# Margin comments on the flat-impedance condition of a distributed film resistor

**The result.** A uniform film resistor has total series resistance $R$, total series inductance $L$ and total capacitance $C$ to ground. Its far end is grounded. Seen from the driven end, its impedance has no term linear in frequency when

$$L=\frac{R^2C}{3},\qquad\text{that is}\qquad \sqrt{\frac{L}{C}}=\frac{R}{\sqrt3}.$$

The comments below start from the line equations and fill in each step.

## Comment 1. What is assumed

Phasors carry the time factor $e^{j\omega t}$ with $\omega>0$, so a positive reactance is inductive. The coordinate $s$ is the fraction of the length, with $s=0$ at the driven end and $s=1$ at the grounded end. The current $I(s)$ is positive towards increasing $s$, and $V(s)$ is measured from ground.

The premises are:

- $R$, $L$ and $C$ are positive, independent of frequency and spread evenly over the length.
- The ground is an ideal return conductor at zero potential.
- The insulator between film and ground has no leakage or dielectric loss.
- Separate segments of the film couple to each other through the line current and voltage alone.

A segment $ds$ then has series impedance $(R+j\omega L)\,ds$ and shunt admittance $j\omega C\,ds$. Kirchhoff's laws give

$$\frac{dV}{ds}=-(R+j\omega L)\,I,\qquad \frac{dI}{ds}=-j\omega C\,V,\qquad V(1)=0.$$

Since $s$ has no dimension, the totals $R$, $L$ and $C$ appear here and not values per unit length.

## Comment 2. Where the hyperbolic tangent comes from

Differentiate the first equation and insert the second:

$$\frac{d^2V}{ds^2}=g^2V,\qquad g^2=(R+j\omega L)\,j\omega C .$$

The solution that vanishes at $s=1$ is $V=A\sinh[g(1-s)]$. The first line equation then fixes the current:

$$I=-\frac{1}{R+j\omega L}\frac{dV}{ds}=\frac{A\,g}{R+j\omega L}\cosh[g(1-s)].$$

The ratio at $s=0$ is the input impedance,

$$Z=\frac{V(0)}{I(0)}=(R+j\omega L)\,\frac{\tanh g}{g}.$$

Two points need a check. First, $g$ is a square root with two signs, but $\tanh g/g$ is even in $g$, so either sign gives the same $Z$. Second, the division requires $\cosh g\neq0$. The zeros of $\cosh g$ lie at negative real values of $g^2$, whereas $g^2=-\omega^2LC+j\omega RC$ has a positive imaginary part. The division is therefore allowed.

## Comment 3. The order of $g^2$ is one, not two

Put $q=g^2$ and write $\tanh g/g=1+a_1q+a_2q^2+a_3q^3+\dots$ Multiplication by the series of $\cosh g$ must return the series of $\sinh g/g$:

$$\left(1+a_1q+a_2q^2+a_3q^3+\dots\right)\left(1+\frac q2+\frac{q^2}{24}+\frac{q^3}{720}+\dots\right)=1+\frac q6+\frac{q^2}{120}+\frac{q^3}{5040}+\dots$$

Comparing powers gives, one after the other,

$$a_1=\frac16-\frac12=-\frac13,$$

$$a_2=\frac1{120}-\frac1{24}-\frac{a_1}{2}=\frac2{15},$$

$$a_3=\frac1{5040}-\frac1{720}-\frac{a_1}{24}-\frac{a_2}{2}=-\frac{17}{315}.$$

The nearest zero of $\cosh g$ is at $q=-\pi^2/4$, so the series converges for $|q|<\pi^2/4$.

For a lossless line $g^2$ is proportional to $\omega^2$. Here the resistance changes the count: $g^2=j\omega RC-\omega^2LC$ begins with the first power of $\omega$. The term $a_1g^2$ therefore contributes to the linear reactance, while $g^4$ begins at $\omega^2$ and does not.

## Comment 4. Collecting the linear term

To first order in $\omega$,

$$Z=(R+j\omega L)\left(1-\frac{j\omega RC}{3}\right)+O(\omega^2)=R+j\omega\left(L-\frac{R^2C}{3}\right)+O(\omega^2).$$

The inductance enters through the prefactor. Its share of $g^2$ is of order $\omega^2$ and drops out. The first-order reactance is thus

$$X_1=\omega\left(L-\frac{R^2C}{3}\right).$$

It vanishes for $L=R^2C/3$. Dividing by $C$ and taking the positive root gives $\sqrt{L/C}=R/\sqrt3$. With a smaller $L$ the resistor is capacitive at sufficiently low frequency, and with a larger $L$ it is inductive.

## Comment 5. Why one third of the capacitance counts

The factor $1/3$ also follows without the tangent. From the line equations,

$$\frac{d(VI^*)}{ds}=-(R+j\omega L)|I|^2+j\omega C|V|^2 .$$

Integrate from 0 to 1, use $V(1)=0$, and divide by $|I(0)|^2$. The imaginary part is

$$X=\omega\int_0^1\left(L\,\frac{|I|^2}{|I(0)|^2}-C\,\frac{|V|^2}{|I(0)|^2}\right)ds .$$

This holds at every $\omega>0$ under the premises. A factor $\omega$ already stands in front, so the linear term needs the profiles in the limit $\omega\to0$ and no correction to them. In that limit the current is the same everywhere, and the voltage falls linearly, $V=RI(0)(1-s)$. Hence

$$\frac{X}{\omega}\to L-R^2C\int_0^1(1-s)^2\,ds=L-\frac{R^2C}{3}.$$

The inductance carries the full current along the whole film. The capacitance is weighted with the square of the local voltage, whose mean is one third of its value at the driven end.

A lumped model with the whole of $C$ across the input terminals loses this weighting. Its impedance is

$$\frac{R+j\omega L}{1+j\omega C(R+j\omega L)}=R+j\omega(L-R^2C)+O(\omega^2),$$

and it asks for three times the correct inductance. If half of $C$ sits at each end, the half at the grounded end is shorted. The model then asks for $L=R^2C/2$, which is still too large by a factor $3/2$.

## Comment 6. What is flat, and to which order

Define two dimensionless numbers,

$$u=\omega RC,\qquad \lambda=\frac{L}{R^2C}.$$

Then $\omega L/R=\lambda u$ and $g^2=ju(1+j\lambda u)$. Inserting the coefficients of Comment 3 gives

$$\frac ZR=(1+j\lambda u)-\frac{ju}{3}(1+j\lambda u)^2-\frac{2u^2}{15}(1+j\lambda u)^3+\frac{17\,ju^3}{315}(1+j\lambda u)^4+O(u^4).$$

Sorting by powers of $u$,

$$\frac ZR=1+j\left(\lambda-\frac13\right)u+\left(\frac{2\lambda}{3}-\frac2{15}\right)u^2+j\left(\frac{\lambda^2}{3}-\frac{2\lambda}{5}+\frac{17}{315}\right)u^3+O(u^4).$$

At $\lambda=1/3$ this becomes

$$\frac ZR=1+\frac{4}{45}u^2-\frac{8j}{189}u^3+O(u^4).$$

"Flat" therefore means that the complex impedance has zero slope at $\omega=0$. The resistance still rises as $u^2$, and a capacitive reactance remains in order $u^3$.

Flat magnitude is a different demand. Squaring real and imaginary parts gives

$$\frac{|Z|^2}{R^2}=1+\left(\lambda^2+\frac{2\lambda}{3}-\frac{7}{45}\right)u^2+O(u^4).$$

The magnitude has no linear term for any $\lambda$. Its quadratic term vanishes at the positive root $\lambda=2/\sqrt{15}-1/3$, which equals 0.183 and is smaller than $1/3$. A resistor designed for constant $|Z|$ in this order thus keeps a capacitive linear reactance.

## Comment 7. Inductance added outside the film

Let the film have its own inductance $L_0$, and let an ideal inductor $L_s$ be placed in series at the driven end. The total impedance is $j\omega L_s+Z$, with $L_0$ in place of $L$ inside $Z$. The linear reactance vanishes when

$$L_s+L_0=\frac{R^2C}{3}.$$

In this order the sum alone matters. The next order does distinguish the two arrangements: an ideal series inductor leaves the real part untouched, so the resistance remains

$$R\left[1+\left(\frac{2\lambda_0}{3}-\frac{2}{15}\right)u^2+O(u^4)\right],\qquad \lambda_0=\frac{L_0}{R^2C}.$$

For $\lambda_0<1/5$ the quadratic term lowers the resistance, whereas inductance spread evenly to reach $\lambda=1/3$ raises it.

## Comment 8. A polysilicon resistor over grounded silicon

Take a model polysilicon film with $R=$ 1000 Ω at 2 GHz. The silicon below its insulator is treated as the ideal ground of Comment 1. The total capacitance is assumed to be $C=$ 20 fF and the film's own inductance $L_0=$ 0.02 nH. The numbers that follow belong to this model.

The two dimensionless numbers are $u=$ 0.251 and $\lambda_0=$ 0.00100. The flat condition asks for

$$\sqrt{\frac LC}=\frac{R}{\sqrt3}=577\ \Omega,\qquad L=\frac{R^2C}{3}=6.67\ \text{nH}.$$

The film itself offers $\sqrt{L_0/C}=$ 31.6 Ω, so it lies on the capacitive side. Its first-order reactance is $\omega(L_0-R^2C/3)=$ −83.5 Ω.

Three arrangements are compared through the full expression with $\tanh g/g$:

- **Film alone:** inductance $L_0$.
- **Evenly spread:** the film's total inductance is raised to $R^2C/3$, with $R$ and $C$ unchanged.
- **Series inductor:** the original film with an ideal $L_s=R^2C/3-L_0=$ 6.65 nH at the driven end.

| Arrangement | Resistance (Ω) | Reactance (Ω) |
|---|---:|---:|
| Film alone | 991.7 | -82.68 |
| Evenly spread | 1005.6 | -0.68 |
| Series inductor | 991.7 | 0.84 |

Both compensated arrangements reduce the magnitude of the reactance to less than one fiftieth of that of the film alone. Their resistances lie on opposite sides of $R$, as the quadratic terms of Comments 6 and 7 require.

The reactances of the two compensated arrangements both start out flat and then part to opposite sides of zero, capacitive for the evenly spread inductance and inductive for the series inductor. The curves give the reactance from the full expression against frequency, with $R=$ 1000 Ω, $C=$ 20 fF, $L_0=$ 0.02 nH and the added inductances held fixed. The film alone has no such flat start and is capacitive over the whole range shown.

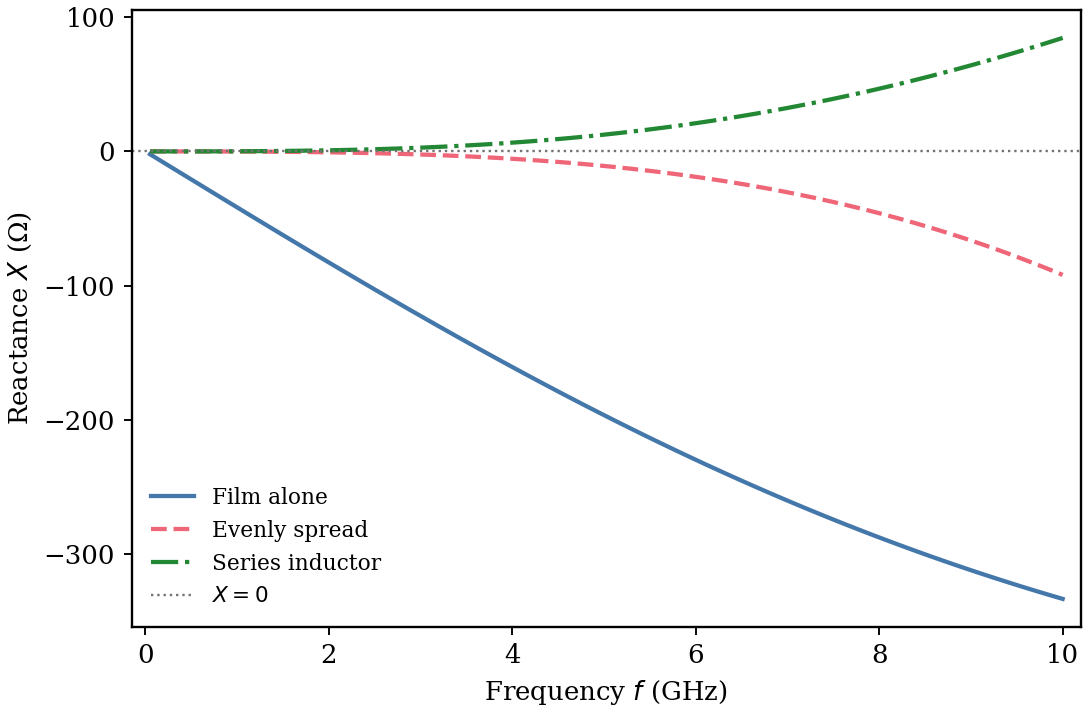

